Peak heating below a laser-release interface

PROBLEM

A nanosecond ultraviolet pulse passes through a glass carrier and is absorbed at its interface with a polyimide adhesive. It releases the heat Q = 100 J/m² in the interface plane, at constant power for τ = 10 ns. Find the peak temperature rise in the adhesive at depth L = 400 nm and the time at which it occurs. Bound the error made by treating the pulse as instantaneous.

Model parameters (assumed):

  Glass: conductivity kc = 1.1 W/(m K), heat capacity per volume Cc = 1.9 J/(cm³ K)
  Polyimide: ka = 0.2 W/(m K), Ca = 1.6 J/(cm³ K)

Premises: both materials are half-spaces with constant properties and perfect thermal contact. Heat flows along the normal x alone, and all of Q remains as sensible heat.

Conventions: T is the rise above the uniform initial temperature, and x is the distance from the interface, counted positive on either side. For each material i (a = adhesive, c = carrier), the diffusivity is Di = ki/Ci and the effusivity is ei = √(ki Ci) = Ci √Di.

SOLUTION

1. Temperature after an instantaneous release

For t > 0 each side obeys ∂T/∂t = Di ∂²T/∂x². Take the solutions

  Ti(x,t) = (A/√t) exp[−x²/(4 Di t)]

with the same A on both sides. They agree at x = 0, and their slopes vanish there, so temperature and heat flux are continuous. As t → 0 they vanish at every x > 0.

The heat per area stored on side i is

  Ci ∫₀^∞ Ti dx = A Ci √(π Di) = A √π ei.

The two sides together hold Q, hence A = Q/[√π (ea + ec)]. The adhesive receives the fraction ea/(ea + ec).

2. Peak at depth L

In the adhesive,

  ∂(ln T)/∂t = −1/(2t) + L²/(4 Da t²).

This changes from positive to negative at

  tm = L²/(2 Da),

which is therefore the maximum. Inserting tm and √Da = ea/Ca gives

  Tmax = √(2/π) exp(−1/2) · Q ea/[(ea + ec) Ca L],

with the numerical prefactor 0.484.

3. Numbers

  Da = ka/Ca = 1.25 × 10⁻⁷ m²/s
  ea = 565.7 J/(m² K s^½)
  ec = 1446 J/(m² K s^½)
  ea/(ea + ec) = 0.281
  Ca L = 0.640 J/(m² K)

  tm = (400 nm)²/(2 × 1.25 × 10⁻⁷ m²/s) = 640 ns

  Tmax = 0.484 × 100 J/m² × 0.281 / [0.640 J/(m² K)] = 21.3 K

Step 2, the peak at a fixed depth, is illustrated by the instantaneous response of the adhesive, plotted against time for depths of 300 nm, 400 nm and 600 nm, with Q = 100 J/m² and the material parameters held fixed. The curve for 400 nm peaks at the marked time tm, and with increasing depth the peak comes later and is lower.

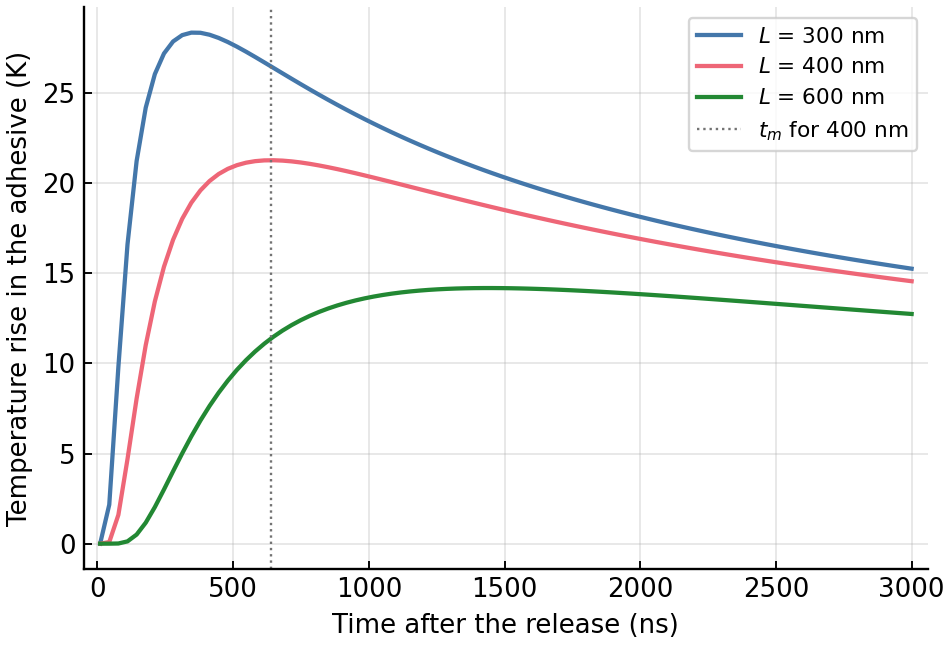

4. Effect of the pulse duration

Count time from the middle of the pulse. By superposition, the rise at depth L is the average of the instantaneous response over a window of width τ. An average cannot exceed the largest value, so the true peak is at most Tmax.

At t = tm the window runs from tm − τ/2 to tm + τ/2. With s = t/tm, the instantaneous response is

  T/Tmax = s^(−½) exp[1/2 − 1/(2s)].

It rises up to s = 1 and then falls, so its smallest value in the window lies at an end, s = 1 ± τ/(2 tm). The smaller end value is below 1 by 1.54 × 10⁻⁵. The true peak therefore falls short of Tmax by at most this fraction.

ANSWER

In this model the adhesive at a depth of 400 nm warms by at most 21.3 K. The instantaneous-release formula puts this peak 640 ns after the pulse.